Spillover from a dopant: capture zone and series resistance

STATEMENT

A dopant atom or metal cluster with a circular footprint of radius a dissociates hydrogen and emits atoms onto a host surface. The atoms diffuse on the host with coefficient D and are lost there by a first-order step of rate constant k. Let c(r) be the number of atoms per host area at distance r from the centre, c_a = c(a) its value at the edge, and J the net number of atoms emitted per unit time, counted positive outward. Define the diffusion length λ = √(D/k).

(1) Profile of an isolated dopant:
c(r) = c_a K₀(r/λ) / K₀(a/λ).

(2) Spillover resistance of an isolated dopant, for a ≪ λ:
J = c_a / R_s, with R_s = Λ/(2πD) and Λ = ln(2λ/a) − γ.

(3) Series law with dissociation:
c_eq = J (R_s + R_d), with R_d = c_eq / [F(1 + u)] and u = c_a/c_eq.

(4) Spillover resistance at dopant density n, for a ≪ λ and a ≪ b:
R_s = [Λ + q(b/λ)]/(2πD), with q(x) = K₁(x)/I₁(x) and πb²n = 1.

(5) Order of the areal rate nJ in dopant density:
d ln(nJ)/d ln n = 1 − [2u²/(1 + u²)] · 1/{2 I₁(b/λ)² [Λ + q(b/λ)]}.

Here I and K are the modified Bessel functions of the first and second kind, and γ = 0.577 is Euler's constant. F is the number of atoms per unit time that dissociation supplies to one dopant, and c_eq is the edge concentration at which the dopant is in equilibrium with the gas. A resistance is a concentration divided by an atom current, so its unit is time per area.

The argument of q in (4) is b/λ = (nπλ²)^(−1/2). The rate therefore departs from proportionality to n as nπλ² approaches 1, and (5) shows that the departure is weakened when dissociation holds u well below 1.

PREMISES

P1. The host is flat, uniform and isotropic. Its adsorbed atoms are dilute and independent, so their flux is −D∇c.

P2. Atoms on the host disappear at the rate kc per area and do not return. The host itself does not dissociate hydrogen.

P3. The state is steady, the temperature is fixed, and c depends on r alone.

P4. The dopant is sparsely covered. Dissociation supplies it with F atoms per unit time, two for each molecule, and F is proportional to the gas pressure p and independent of the coverage θ. Recombination removes atoms at a rate proportional to θ².

P5. Exchange across the edge is fast enough to keep c_a proportional to θ.

P6. For a finite density n, identical dopants each occupy a circular cell of radius b with πb²n = 1, and no atoms cross the rim of the cell. For an isolated dopant this condition is replaced by c → 0 as r → ∞.

PROOF OF (1) AND (2): THE ISOLATED DOPANT

Let j(r) = −2πrD dc/dr be the outward current through a circle of radius r. In a ring between r and r + dr the current falls by the number of atoms lost there, so

dj/dr = −2πr k c.

Inserting j and writing x = r/λ gives

(1/x) d/dx (x dc/dx) = c.

This is the modified Bessel equation of order zero, and its general solution is a combination of K₀(x) and I₀(x). Since I₀ grows without bound, the condition at infinity removes it. The value c_a at r = a fixes the remaining constant, which proves (1).

The emitted current is j(a). With dK₀/dx = −K₁,

J = 2πD c_a (a/λ) K₁(a/λ) / K₀(a/λ).

For small argument x, K₀(x) → ln(2/x) − γ and xK₁(x) → 1. Setting x = a/λ turns the last expression into

J = 2πD c_a / [ln(2λ/a) − γ],

which is (2).

THE CAPTURE ZONE

In the steady state, the number of atoms lost beyond a radius r per unit time equals the net outward current j(r). Its share of the emission is

j(r)/J = r K₁(r/λ) / [a K₁(a/λ)] → (r/λ) K₁(r/λ) for a ≪ λ.

At r = λ this share equals K₁(1) = 0.602. A disc of radius λ therefore captures the fraction 0.398 of the atoms.

The mean square distance at which atoms are lost follows from the same differential equation. In the limit a/λ → 0 the loss in a ring is proportional to xK₀(x) dx. Replace xK₀ by (xK₀′)′ and integrate by parts twice:

∫x³K₀ dx = ∫x²(xK₀′)′ dx = −2∫x²K₀′ dx = 4∫xK₀ dx.

The integrals run from 0 to ∞, and the boundary terms vanish because K₀ diverges logarithmically at 0 and decays exponentially at ∞. The mean square distance is thus 4λ², and its square root is 2λ.

A third measure is the area A that would consume the current J if it were covered uniformly at c_a. From J = k c_a A and (2),

A = 2πλ²/Λ.

Extrapolating the isolated-dopant law to the density at which nA = 1 gives a rate k c_a per area, the loss of a host covered uniformly at the edge concentration. This happens at nπλ² = Λ/2. The area πλ² thus sets the density scale, and the logarithm enters as a factor.

PROOF OF (3): DISSOCIATION IN SERIES

At equilibrium with the gas there is no net emission, so recombination removes F atoms per unit time at the coverage θ_eq. At another coverage it removes F(θ/θ_eq)² by P4. By P5, θ/θ_eq = c_a/c_eq = u. The atom balance of the dopant is therefore

J = F(1 − u²) = F(1 − u)(1 + u).

Since c_eq − c_a = c_eq(1 − u), the concentration drop assigned to dissociation is

c_eq − c_a = J c_eq/[F(1 + u)] = J R_d.

The drop across the host is c_a = J R_s. Adding the two drops proves (3).

The dissociation resistance depends on the operating point because recombination is of second order. It tends to c_eq/F for u → 0, far from equilibrium, and to c_eq/(2F) for u → 1, near equilibrium.

To find u, equate the two expressions for the current, F(1 − u²) = c_eq u/R_s. With ρ = c_eq/(F R_s),

u² + ρu − 1 = 0, hence u = [√(ρ² + 4) − ρ]/2.

The product of the two roots is −1, so one root is positive, and it is the one taken. It lies below 1 because 1 − u² = ρu > 0. A large ρ means control by dissociation, with u → 0 and J → F. A small ρ means control by spillover, with u → 1 and J → c_eq/R_s.

The pressure order distinguishes the two regimes. Equilibrium requires that F, proportional to p, balance a recombination rate proportional to θ_eq². Hence θ_eq and c_eq are proportional to √p, and ρ is proportional to p^(−1/2) at fixed R_s. Differentiating the quadratic gives

(2u + ρ) du = −u dρ = (uρ/2) d ln p.

Dividing by u(2u + ρ) and using ρu = 1 − u²,

d ln u/d ln p = (1/2)(1 − u²)/(1 + u²).

Since J = c_eq u/R_s, the order of J in pressure is 1/2 plus this term:

d ln J/d ln p = 1/(1 + u²).

It equals 1 in the limit of dissociation control and 1/2 in the limit of spillover control.

PROOF OF (4): FINITE DENSITY

In a cell of finite radius both Bessel functions are allowed. Write α = a/λ and x = b/λ. Because dI₀/dy = I₁ and dK₀/dy = −K₁, the combination

c(r) ∝ K₀(r/λ) I₁(x) + I₀(r/λ) K₁(x)

has zero slope at r = b, as P6 demands. Dividing its value at a by its outward current at a gives

R_s = [1/(2πDα)] · [K₀(α)I₁(x) + I₀(α)K₁(x)] / [K₁(α)I₁(x) − I₁(α)K₁(x)].   (6)

Divide numerator and denominator of the second factor by I₁(x). The numerator becomes K₀(α) + I₀(α)q(x), which tends to Λ + q(x) for small α. The denominator, multiplied by α, becomes αK₁(α) − αI₁(α)q(x). Its first term tends to 1 and its second to α²q(x)/2. The second term vanishes for a ≪ λ at fixed x. At small x, where q ≈ 2/x², it equals a²/b² and vanishes for a ≪ b. This proves (4).

The term q is the resistance due to crowding, in units of 1/(2πD). Its two limits are as follows.

Low density, x ≫ 1. The leading asymptotic forms K₁ ≈ √(π/(2x)) e^(−x) and I₁ ≈ e^x/√(2πx) give q ≈ π e^(−2x). The crowding term disappears exponentially, R_s and J become independent of n, and the rate nJ is proportional to n.

High density, x ≪ 1. The series are

K₁(x) = 1/x + (x/2)[ln(x/2) + γ − 1/2] + …
I₁(x) = (x/2)(1 + x²/8 + …).

Their quotient is q = 2/x² + ln(x/2) + γ − 3/4 + …. Adding Λ cancels γ and λ in the logarithm:

R_s ≈ n/k + [ln(b/a) − 3/4]/(2πD).

The first term follows from 2λ²/(2πDb²) = 1/(πb²k) = n/k. It is the resistance of a cell whose whole area loses atoms at a uniform concentration. The second is the resistance to spreading atoms over that cell.

The rate also has a ceiling. Within a cell the current j(r) is positive for r < b, since it feeds the loss farther out, so c falls from the edge to the rim. Hence c ≤ c_a ≤ c_eq on the host, and integrating the loss gives nJ ≤ k c_eq. A rate with this bound cannot stay proportional to n without limit.

PROOF OF (5): WHERE LINEARITY ENDS

The areal rate is nJ = n c_eq u/R_s, with c_eq and F fixed. Since ρ is proportional to 1/R_s, the quadratic for u gives

(2u + ρ) du = uρ d ln R_s, so d ln u/d ln R_s = (1 − u²)/(1 + u²).

Subtracting 1 for the explicit factor 1/R_s,

d ln J/d ln R_s = −2u²/(1 + u²).

This factor tends to −1 under spillover control and to 0 under dissociation control.

The dependence of R_s on n comes from q. The Wronskian I₁K₁′ − I₁′K₁ = −1/x gives

dq/dx = −1/[x I₁(x)²].

Because x is proportional to n^(−1/2), dx/d ln n = −x/2, and

dq/d ln n = 1/[2 I₁(x)²].

Dividing by Λ + q gives d ln R_s/d ln n. Multiplying this by d ln J/d ln R_s and adding 1 for the factor n in nJ proves (5).

The crowding term q is 0.00723 at nπλ² = 0.1 and 1.07 at nπλ² = 1. It thus passes from a small fraction of unity to about unity over this decade of density. How strongly the rate responds depends on Λ and u, through (5).

NUMERICAL ILLUSTRATION: HYDROGEN FROM Pt CLUSTERS ON TiO₂

Take the (001) face of rutile TiO₂ as a bulk-terminated square net. Its edge is the compiled lattice constant ℓ = 4.59308 Å at 295 K (Burdett 1987). The model assumes one hydrogen site per surface cell and hops to the four nearest sites with a total rate Γ, assumed to be 10⁶ s⁻¹. The balance at one site is

dc/dt = (Γ/4)(sum of c over the four neighbours − 4c).

For c varying slowly over ℓ, the bracket is ℓ²∇²c to leading order, so D = Γℓ²/4. This D is isotropic, as P1 requires.

The other model parameters are also assumed: a loss constant k = 100 s⁻¹, a cluster radius a = 1 nm, an equilibrium host occupation of 0.01 atoms per site, and a dissociative supply F = 5000 atoms per second and cluster.

Isolated cluster. The diffusion coefficient is D = 5.27 × 10⁻¹⁰ cm² s⁻¹, and the diffusion length is λ = √(D/k) = 23.0 nm. Then Λ = 3.25, and the equivalent capture area is A = 2πλ²/Λ = 1020 nm². The equilibrium concentration is the occupation divided by ℓ², c_eq = 4.74 × 10¹² cm⁻².

With spillover alone limiting, the current would be c_eq/R_s = 4830 s⁻¹. The ratio of this current to F is ρ = 0.967, which gives u = 0.627. The actual current is

J = F(1 − u²) = 3030 atoms per second.

The two resistances are R_s = 9.81 × 10⁻⁶ s nm⁻² and R_d = 5.83 × 10⁻⁶ s nm⁻². The pressure order 1/(1 + u²) is 0.718.

Finite density. Equations (4) and (5), with u recomputed from the quadratic, give:

nπλ² = 0.1: n = 6.04 × 10⁹ cm⁻², J = 3030 s⁻¹, nJ = 1.83 × 10¹³ cm⁻² s⁻¹, order in n = 0.996.

nπλ² = 1: n = 6.04 × 10¹⁰ cm⁻², J = 2550 s⁻¹, nJ = 1.54 × 10¹⁴ cm⁻² s⁻¹, order in n = 0.761.

nπλ² = 10: n = 6.04 × 10¹¹ cm⁻², J = 687 s⁻¹, nJ = 4.15 × 10¹⁴ cm⁻² s⁻¹, order in n = 0.149.

At these three densities the R_s of (4) agrees with that of (6) within 3 percent.

At nπλ² = 1 each cluster emits 84.1 percent of the isolated current. Under spillover control the share would be Λ/(Λ + q), or 75.3 percent. The dissociation resistance, which does not grow with crowding in the same proportion, accounts for the smaller loss. At the highest density the rate is 87.5 percent of the ceiling k c_eq. For this model surface, adding clusters beyond n = 1/(πλ²) therefore raises the areal rate less than proportionally, because their capture zones overlap.

Equation (4), combined with the quadratic for u, gives the areal rate nJ plotted here against nπλ², with a = 1 nm, k = 100 s⁻¹, F = 5000 s⁻¹ and the above values of D and c_eq held fixed. At low density the rate follows the straight line for isolated clusters. It bends away from this line around nπλ² = 1 and approaches the ceiling k c_eq, which the line crosses.

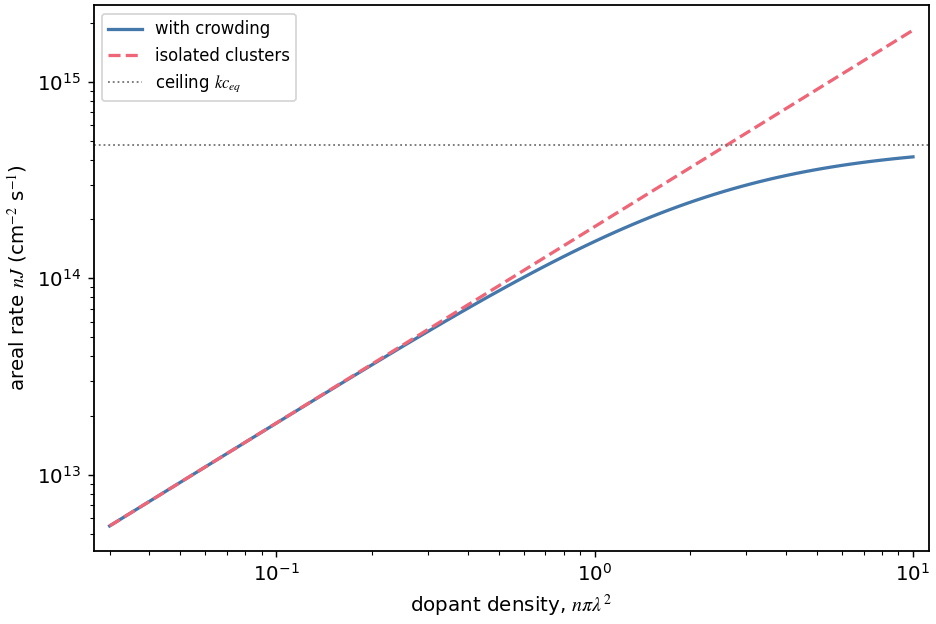

